Dear colleague,

How does the incoherent fluorescence line of your weakly driven In$^+$ ion respond to a change of laser power, decay rate, detuning or dephasing? I derive the line, predict each response from it, and then calculate the responses without the weak-drive expansion.

I model the ion as a closed two-level atom at rest, with an assumed wavelength $\lambda=230.6$ nm and an assumed population decay rate $\Gamma/2\pi=360$ kHz; all numbers below are the model's. The laser is classical and monochromatic, with Rabi frequency $\Omega$ and detuning $\Delta=\omega_L-\omega_0$. In the laser frame and the rotating-wave approximation, $H=\hbar(\Omega\sigma_1-\Delta\sigma_3)/2$, where the $\sigma_j$ are Pauli matrices, $\sigma_3=+1$ in the upper state and $\sigma_\pm=(\sigma_1\pm i\sigma_2)/2$. Damping is Markovian, and the dipole decays at $\gamma=\Gamma/2+\gamma_\phi$, with $\gamma_\phi$ the pure dephasing rate. The Bloch vector $\mathbf s=(u,v,w)^T$ of the means $\langle\sigma_j\rangle$ obeys
\begin{equation}
\dot{\mathbf s}=M\mathbf s-\begin{pmatrix}0\\0\\ \Gamma\end{pmatrix},\qquad
M=\begin{pmatrix}-\gamma&\Delta&0\\-\Delta&-\gamma&-\Omega\\0&\Omega&-\Gamma\end{pmatrix}.
\end{equation}
With $N=\Gamma(\gamma^2+\Delta^2)+\Omega^2\gamma$, the steady upper-state population and mean dipole are
\begin{equation}\label{steady}
p=\frac{1+w}{2}=\frac{\Omega^2\gamma}{2N},\qquad
m=\langle\sigma_-\rangle=\frac{u-iv}{2}=\frac{\Omega\Gamma(\Delta-i\gamma)}{2N}.
\end{equation}

\textbf{The line.} Put $x=\omega-\omega_L$ and $\delta\sigma=\sigma-\langle\sigma\rangle$. Apart from the elastic line, of rate $\Gamma|m|^2$, the ion emits photons per unit time and angular frequency, summed over directions, according to
\begin{equation}
S(x)=\frac{\Gamma}{\pi}\,\mathrm{Re}\int_0^\infty e^{-ix\tau}\langle\delta\sigma_+(\tau)\,\delta\sigma_-(0)\rangle\,d\tau .
\end{equation}
I follow its height $S(0)$, its full width at half maximum $W$ and its integral $R=\Gamma(p-|m|^2)$. By the quantum regression theorem the correlations $C_j(\tau)=\langle\delta\sigma_j(\tau)\,\delta\sigma_-(0)\rangle$ obey $\dot{\mathbf C}=M\mathbf C$, and the Pauli algebra fixes their initial values:
\begin{equation}\label{full}
S=\frac{\Gamma}{2\pi}\,\mathrm{Re}\left[(1,i,0)\,(ix-M)^{-1}\mathbf C(0)\right],\qquad
\mathbf C(0)=\begin{pmatrix}p-um\\-ip-vm\\-2pm\end{pmatrix}.
\end{equation}
For $\gamma_\phi=0$ this gives $R=2\Gamma p^2$ and
\begin{equation}
S=\frac{\Gamma^2\Omega^2p}{2\pi}\,\frac{x^2+\Gamma^2+\Omega^2/2}{|f(ix)|^2},
\end{equation}
where $f(z)=\det(z-M)=(z+\Gamma)[(z+\gamma)^2+\Delta^2]+\Omega^2(z+\gamma)$. For $\Omega\ll\Gamma$ the population becomes $p_0=\Omega^2/(4\Delta^2+\Gamma^2)$ and the factor $x^2+\Gamma^2$ cancels, leaving
\begin{equation}\label{pair}
S=\frac{\Gamma^2p_0^2}{2\pi}\left|\frac{1}{\Delta+x+i\Gamma/2}+\frac{1}{\Delta-x+i\Gamma/2}\right|^2 .
\end{equation}
This is quadratic in the intensity and describes the scattering of two laser photons. Energy conservation puts them at $\omega_L\pm x$, and each term carries the resonance denominator of one of them. At $\Delta=0$ the line is a squared Lorentzian,
\begin{equation}\label{square}
S=\frac{\Omega^4}{2\pi\,(x^2+\Gamma^2/4)^2},\qquad
S(0)=\frac{8\Omega^4}{\pi\Gamma^4},\qquad R=\frac{2\Omega^4}{\Gamma^3}.
\end{equation}
Its wings fall as $x^{-4}$. Half maximum requires $1+4x^2/\Gamma^2=\sqrt2$, so the width is subnatural: $W=\Gamma\sqrt{\sqrt2-1}=0.64\,\Gamma$, or $W/2\pi=232$ kHz.

At $\Delta=0$ the terms in $C_1$ and $C_2$ of Eq.~\eqref{full} are the normally ordered spectra $S_1$ and $S_2$ of the field quadratures radiated by $\sigma_1/2$ and $\sigma_2/2$, and $S=S_1+S_2$. To order $\Omega^2$ both correlations decay as $e^{-\gamma\tau}$, starting from $C_1(0)=p=\Omega^2/(2\Gamma\gamma)$ and $iC_2(0)=p-v^2/2=p(1-\Gamma/\gamma)$. Hence
\begin{equation}\label{quad}
S_1=\frac{\Omega^2}{4\pi(x^2+\gamma^2)},\qquad S_2=\left(1-\frac{\Gamma}{\gamma}\right)S_1 .
\end{equation}
Without dephasing $S_2=-S_1$ at this order. A negative normally ordered spectrum means noise below the vacuum level, so the second quadrature is squeezed. The two Lorentzians cancel, and Eq.~\eqref{square} is the remainder of order $\Omega^4$.

Each change below starts from the reference point $\Delta=0$, $\gamma_\phi=0$, $\Omega=0.1\,\Gamma$. For a dipole $d$ along a field of amplitude $E_0$ we have $\hbar\Omega=dE_0$, and the free-space rate $\Gamma=\omega_0^3d^2/(3\pi\varepsilon_0\hbar c^3)$ puts the reference intensity at $2\pi hc\,\Omega^2/(3\lambda^3\Gamma)=0.767$ W/m$^2$.

\textbf{1. Double the power.} The process needs two photons, and $\Omega$ is absent from the resonance denominators, so the line should grow without changing shape. Equation~\eqref{square} multiplies $S(0)$ and $R$ by 4 and leaves $W$ unchanged.

\textbf{2. Double the decay rate.} Let a broadband reservoir do this at fixed $\Omega$ and $\omega_0$, and count its photons too. The resonance broadens and the ion is less excited, so the line should become wider and weaker. The population $p_0$ falls by a factor 4, and $R=2\Gamma p_0^2$ by a factor 8. The width doubles, so the height falls by a factor 16. The far wings, $\Omega^4/(2\pi x^4)$, stay as they were.

\textbf{3. Detune by half the natural width.} The two photons now resonate at different offsets, $x=\mp\Delta$, and the excitation drops. The line should widen and weaken for either sign of $\Delta$. Equation~\eqref{pair} can be written
\begin{equation}
S=\frac{\Gamma^2\Omega^4}{2\pi(4\Delta^2+\Gamma^2)}\,
\frac{1}{x^4+2x^2(\Gamma^2/4-\Delta^2)+(\Gamma^2/4+\Delta^2)^2}.
\end{equation}
For $|\Delta|>\Gamma/2$ it has two maxima, at $x=\pm\sqrt{\Delta^2-\Gamma^2/4}$. For $|\Delta|\le\Gamma/2$ it has one, at $x=0$, and doubling the quartic gives
\begin{equation}
W^2=4\Delta^2-\Gamma^2+\sqrt{2\Gamma^4+32\Delta^4}.
\end{equation}
The width reaches $\Gamma$ at $|\Delta|=(\Gamma/2)\sqrt{\sqrt6-2}$, that is, at $|\Delta|/2\pi=121$ kHz. At $\Delta=\Gamma/2$ it is $\sqrt2\,\Gamma$. There $p_0$ is halved, so $R$ falls by a factor 4. The squared modulus in Eq.~\eqref{pair} at $x=0$ is halved as well, so the height falls by a factor 8.

\textbf{4. Add dephasing.} With $\gamma>\Gamma/2$ the squeezed spectrum in Eq.~\eqref{quad} no longer cancels its partner. The surviving Lorentzian is of order $\Omega^2$ and competes with a line of order $\Omega^4$. The line should therefore grow and widen even for $\gamma_\phi\ll\Gamma$. The surviving term is $\Omega^2\gamma_\phi/[2\pi\gamma(x^2+\gamma^2)]$. For $\Omega/\Gamma\to0$ at fixed $\eta=\gamma_\phi\Gamma/\Omega^2$ it adds to Eq.~\eqref{square}:
\begin{equation}
S=\frac{8\Omega^4}{\pi\Gamma^4}\left(\frac{1}{\xi^2}+\frac{\eta}{2\xi}\right),\qquad \xi=1+\frac{4x^2}{\Gamma^2}.
\end{equation}
The height is multiplied by $1+\eta/2$ and the rate by $1+\eta$, and the wings now fall as $x^{-2}$. Half maximum requires $(2+\eta)\xi^2-2\eta\xi-4=0$, so
\begin{equation}
W=\Gamma\left[\frac{\eta+\sqrt{\eta^2+4\eta+8}}{2+\eta}-1\right]^{1/2},
\end{equation}
which tends to $\Gamma$ for large $\eta$. I take $\eta=1$, or $\gamma_\phi/2\pi=3.6$ kHz. This raises $\gamma$ by 2.0 percent, yet it doubles $R$ and gives $W=0.73\,\Gamma$.

\textbf{The calculation.} At the reference point the unexpanded Eq.~\eqref{full} gives $W/2\pi=235$ kHz and $R=435$ photons per second. The quadratures contribute $S_1(0)=12.9\,S(0)$ and $S_2(0)=-11.9\,S(0)$. The table lists each quantity after the change divided by its reference value, from Eqs.~\eqref{steady} and \eqref{full}, with the weak-drive prediction in brackets.

\begin{center}
\begin{tabular}{lccc}
Change & $W$ & $S(0)$ & $R$ \\
\hline
Power doubled & 1.02 (1) & 3.79 (4) & 3.85 (4) \\
$\Gamma$ doubled & 1.98 (2) & 0.0651 (0.0625) & 0.129 (0.125) \\
$\Delta=\Gamma/2$ & 2.17 (2.20) & 0.129 (0.125) & 0.255 (0.250) \\
$\gamma_\phi=\Omega^2/\Gamma$ & 1.16 (1.14) & 1.41 (1.50) & 1.92 (2) \\
\end{tabular}
\end{center}

Every predicted rise and fall is confirmed, and the largest departure from a predicted ratio is 5.8 percent. Doubling the power widens the line by 1.6 percent, an effect beyond the leading order in $\Omega/\Gamma$.

The reference line ($\Delta=0$, $\gamma_\phi=0$, $\Omega=0.1\,\Gamma$) is compared in the figure with the lines after the four changes, all from Eq.~\eqref{full} and divided by the reference height. On the logarithmic scale, doubling the power lifts the line almost rigidly, doubling $\Gamma$ lowers the center but leaves the far wings in place, and detuning lowers the line and flattens its top. Dephasing raises the center only modestly but lifts the wings far above the others, because they now fall as $x^{-2}$ instead of $x^{-4}$.

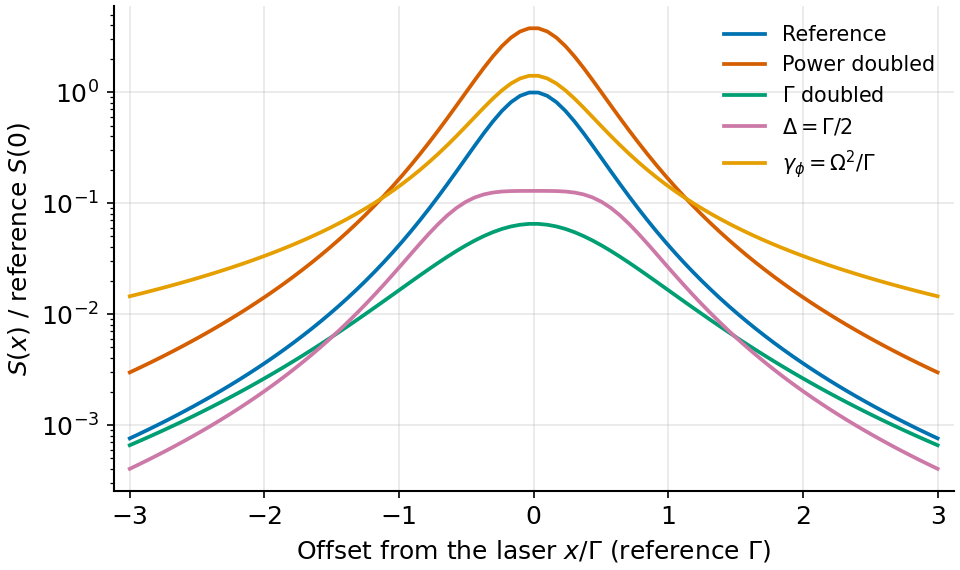

The extra power of change 1 and the dephasing of change 4 both brighten the line, but you can separate them. At $\Delta=0$ and any drive strength, Eq.~\eqref{steady} gives the ratio of incoherent to elastic emission as
\begin{equation}
\frac{R}{\Gamma|m|^2}=\frac{2\Omega^2}{\Gamma^2}+\frac{2\gamma_\phi}{\Gamma}.
\end{equation}
Plotted against laser power this is a straight line, and its intercept $2\gamma_\phi/\Gamma$ gives you the dephasing rate.

With best regards